Dear colleague,

Suppose that you send an O$_3$ pulse into a deep molybdenum-lined hole, as the modification step of an etch cycle, and then repeat the pulse on a fresh wall with one condition changed. Does the wall take up more or less, and by what factor? I shall derive the uptake law, predict each response by reasoning, and then calculate it.

\textbf{Premises.} The hole is a semi-infinite cylinder of constant diameter $d$, with depth $x$ measured from the mouth. Molecules of mass $m$ move at uniform temperature $T$ by one-dimensional Knudsen diffusion, with $D=d\bar v/3$ and $\bar v=\sqrt{8k_BT/\pi m}$. At number density $n(x,t)$ the wall receives the flux $J=n\bar v/4$. Uptake follows the Langmuir law: an arriving molecule is consumed with probability $s(1-\theta)$, where the modified fraction $\theta$ starts at zero. A saturated wall has consumed $K$ molecules per unit area. There is no other loss of O$_3$, and reaction products affect neither uptake nor transport.

The density vanishes at great depth. At $x=0$ it is held at $p/k_BT$ for a pulse of duration $t_p$, so the mouth fluence is
\begin{equation}
Q=\int_0^{t_p}J(0,t)\,dt=\frac{p\,t_p}{\sqrt{2\pi mk_BT}} .
\label{eq:Q}
\end{equation}
The gas is quasi-steady, meaning that the storage term $\partial n/\partial t$ is omitted from its balance.

\textbf{The uptake law.} With primes on $n$, $J$ and $\varphi$ denoting depth derivatives, the balances for gas and wall are
\begin{equation}
\frac{\pi d^2}{4}Dn''=\pi d\,s(1-\theta)J,\qquad K\frac{\partial\theta}{\partial t}=s(1-\theta)J .
\end{equation}
The first becomes $\lambda^2J''=(1-\theta)J$, with $\lambda=d/\sqrt{3s}$. In terms of the reduced local fluence $\varphi=(s/K)\int_0^tJ\,dt$, the second gives $\theta=1-e^{-\varphi}$. Multiply the gas equation by $s/K$ and integrate over the pulse. By the wall balance its right side becomes $\theta$, so
\begin{equation}
\lambda^2\varphi''=1-e^{-\varphi},\qquad \varphi(0)=u\equiv\frac{sQ}{K}.
\label{eq:phi}
\end{equation}
Multiplying by $\varphi'$ and integrating from great depth, where $\varphi$ and $\varphi'$ vanish, gives
\begin{equation}
\lambda\varphi'=-\sqrt{2g(\varphi)},\qquad g(\varphi)=\varphi+e^{-\varphi}-1 .
\label{eq:first}
\end{equation}
Define the equivalent saturated length as $L=\int_0^\infty\theta\,dx$; the hole then consumes $N=\pi dKL$ molecules. Equation~(\ref{eq:phi}) gives $L=-\lambda^2\varphi'(0)$, and therefore
\begin{equation}
L=\lambda\sqrt{2g(u)}=d\sqrt{\frac{2}{3s}}\,\sqrt{u+e^{-u}-1}.
\label{eq:L}
\end{equation}
Since $g\simeq u^2/2$ for small $u$ and $g\simeq u$ for large $u$,
\begin{equation}
L\simeq d\sqrt{\frac{s}{3}}\,\frac{Q}{K}\quad(u\ll1),\qquad
L\simeq d\sqrt{\frac{2Q}{3K}}\quad(u\gg1).
\end{equation}
In the first limit the wall is nearly fresh, the gas penetrates a fixed distance $\lambda$, and the coverage grows in proportion to the dose. In the second, molecules must cross a saturated stretch of length $L$ before they react. The supply is then $(\pi d^2/4)Dn(0)/L$, and equating it to $\pi dK\,dL/dt$ reproduces the square-root law, in which $s$ does not appear.

\textbf{Predictions by reasoning.} The response to a small change of dose is the exponent
\begin{equation}
\beta(u)=\frac{\partial\ln L}{\partial\ln Q}=\frac{u(1-e^{-u})}{2g(u)} .
\end{equation}
To bound it, put $b(u)=1-(1+u)e^{-u}$, which is positive for $u>0$ because $e^u>1+u$. Then
\begin{equation}
\beta-\frac12=\frac{b(u)}{2g(u)}>0,\qquad
1-\beta=\frac{1}{2g(u)}\int_0^u b(w)\,dw>0 .
\end{equation}
Thus $1/2<\beta<1$, and multiplying $u$ by $r>1$ multiplies $\sqrt g$ by a factor between $\sqrt r$ and $r$. Small doses approach $r$ and large doses approach $\sqrt r$. The predictions follow from this rule.

\emph{Double the pressure or the duration.} This doubles $u$ and leaves $\lambda$ unchanged. Both $L$ and $N$ rise, by a factor approaching $2$ at small dose and $\sqrt2$ at large dose. Halving the pressure while doubling the duration changes nothing, since $Q$ stays the same.

\emph{Double the sticking probability.} Now $u$ doubles, but $\lambda$ shrinks by $\sqrt2$. The net effect on $L$ and $N$ is a gain, approaching $\sqrt2$ at small dose and fading to a factor of $1$ at large dose, where diffusion limits the supply.

\emph{Double the capacity $K$.} This halves $u$, so $L$ is multiplied by a factor between $1/2$ and $1/\sqrt2$. Each unit of saturated length holds twice as much, so $N$ rises, by a factor between $1$ at small dose and $\sqrt2$ at large dose.

\emph{Double the diameter.} Here $u$ is unchanged and $\lambda$ doubles. At every dose $L$ doubles and $N$ quadruples.

\emph{Heat from $T$ to $T_2$ at fixed pressure and duration.} The speed $\bar v$ cancels from $\lambda$, so faster diffusion brings no gain, while Eq.~(\ref{eq:Q}) gives $Q\propto T^{-1/2}$. At fixed $s$ and $K$, the length $L$ therefore falls, by a factor between $(T/T_2)^{1/2}$ and $(T/T_2)^{1/4}$.

If instead $s\propto e^{-E/k_BT}$, the gain from sticking competes with the loss of fluence. With $\epsilon=E/k_BT$,
\begin{equation}
\frac{d\ln L}{d\ln T}=\Bigl(\beta-\frac12\Bigr)\epsilon-\frac{\beta}{2}=\frac{f(u)}{4g(u)},
\end{equation}
where
\begin{equation}
f(u)=2\epsilon-u-\bigl[2\epsilon+(2\epsilon-1)u\bigr]e^{-u}.
\label{eq:f}
\end{equation}
This response tends to $(\epsilon-1)/2$ at small dose and to $-1/4$ at large dose. We have $f(0)=0$ and $df/du=[1+(2\epsilon-1)u]e^{-u}-1$. For $\epsilon>1$ the straight line in the bracket first rises above $e^u$ and then crosses it once. Hence $f$ rises, then falls without bound, and has a single positive zero $u_0$. Slight heating increases the uptake for $u<u_0$ and decreases it for $u>u_0$.

\textbf{Calculation.} Take $d=200$~nm, $m=48$~amu, $p=1$~Pa, $T=400$~K and $T_2=450$~K. For the lining I assume $s=0.0005$ at $T$, $K=10$~nm$^{-2}$ and, in the activated case, $E=0.2$~eV. The results belong to this model wall and are not properties of molybdenum. The penetration length is $\lambda=5.16$~$\mu$m, and $u$ reaches $1$ after 1.05~s. The table applies Eq.~(\ref{eq:L}) to three pulses; its lower part gives each changed value divided by the original one.

\begin{center}
\begin{tabular}{lccc}
\hline
 & short & middle & long\\
\hline
$t_p$ (s) & 0.1 & 2 & 40\\
$u$ & 0.0951 & 1.90 & 38.0\\
$\beta$ & 0.984 & 0.770 & 0.514\\
$L$ ($\mu$m) & 0.483 & 7.49 & 44.4\\
\hline
$Q$ doubled: $L$, $N$ & 1.969 & 1.640 & 1.424\\
$s$ doubled: $L$, $N$ & 1.393 & 1.159 & 1.007\\
$K$ doubled: $L$ & 0.504 & 0.566 & 0.697\\
$K$ doubled: $N$ & 1.008 & 1.133 & 1.395\\
heated, fixed $s$: $L$, $N$ & 0.944 & 0.955 & 0.970\\
heated, activated $s$: $L$, $N$ & 1.285 & 1.106 & 0.977\\
\hline
\end{tabular}
\end{center}

The ratios lie within the predicted bounds. Doubling $s$ adds 39\% to the uptake of the short pulse but 0.67\% to that of the long one. In the activated case $\epsilon=5.80$, and the zero of Eq.~(\ref{eq:f}) is $u_0=11.6$, corresponding to $t_p=12.2$~s. Heating to $T_2$ multiplies $s$ by 1.91 and $Q$ by 0.943: the short and middle pulses gain, whereas the long pulse loses.

The ratio of the changed uptake $N$ to the original one is plotted against $t_p$ for each change in the table, starting from $p=1$~Pa, $T=400$~K and the same model wall. As the pulse lengthens, the gain from doubling $Q$ falls from $2$ towards $\sqrt2$, while $s$ and $K$ exchange roles: sticking matters for short pulses and capacity for long ones. Heating to $T_2=450$~K always lowers the uptake at fixed $s$; with activated $s$ the gain turns into a loss somewhat before the marked $t_p=12.2$~s, which is the crossover for slight heating.

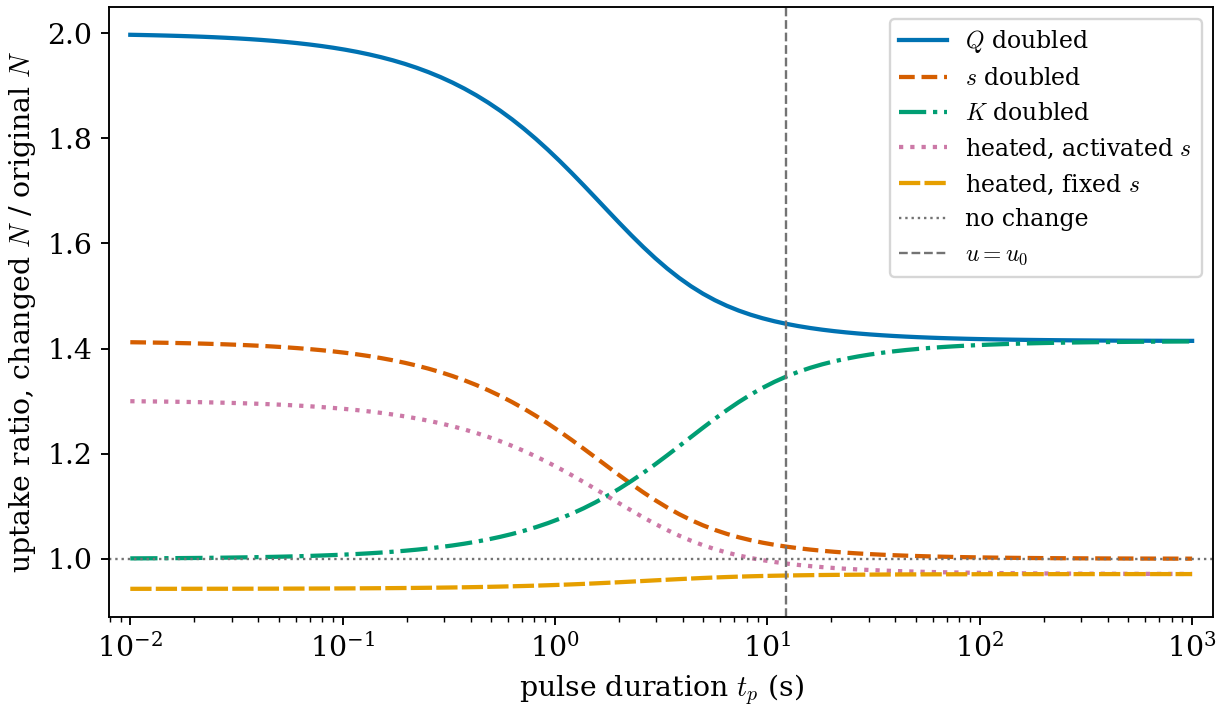

\textbf{Reach of the modification.} A larger uptake need not mean a deeper reach. For small $\varphi$, Eq.~(\ref{eq:first}) gives $\theta\simeq\varphi\propto e^{-x/\lambda}$. Doubling $s$ steepens this tail, so I predict less coverage at sufficiently great depth. Integrating Eq.~(\ref{eq:first}) locates the depth at which the coverage has fallen to a value $\theta_*$ below that at the mouth:
\begin{equation}
x_*=\lambda\int_{\varphi_*}^{u}\frac{d\varphi}{\sqrt{2g(\varphi)}},\qquad \varphi_*=-\ln(1-\theta_*).
\end{equation}
For $\theta_*=0.01$, doubling $s$ moves $x_*$ from 11.7 to 10.8~$\mu$m for the short pulse, from 28.7 to 23.9~$\mu$m for the middle pulse, and from 66.1 to 60.0~$\mu$m for the long pulse. In all three cases the more reactive wall consumes more O$_3$ while this contour retreats towards the mouth.

Yours sincerely,

A colleague in theory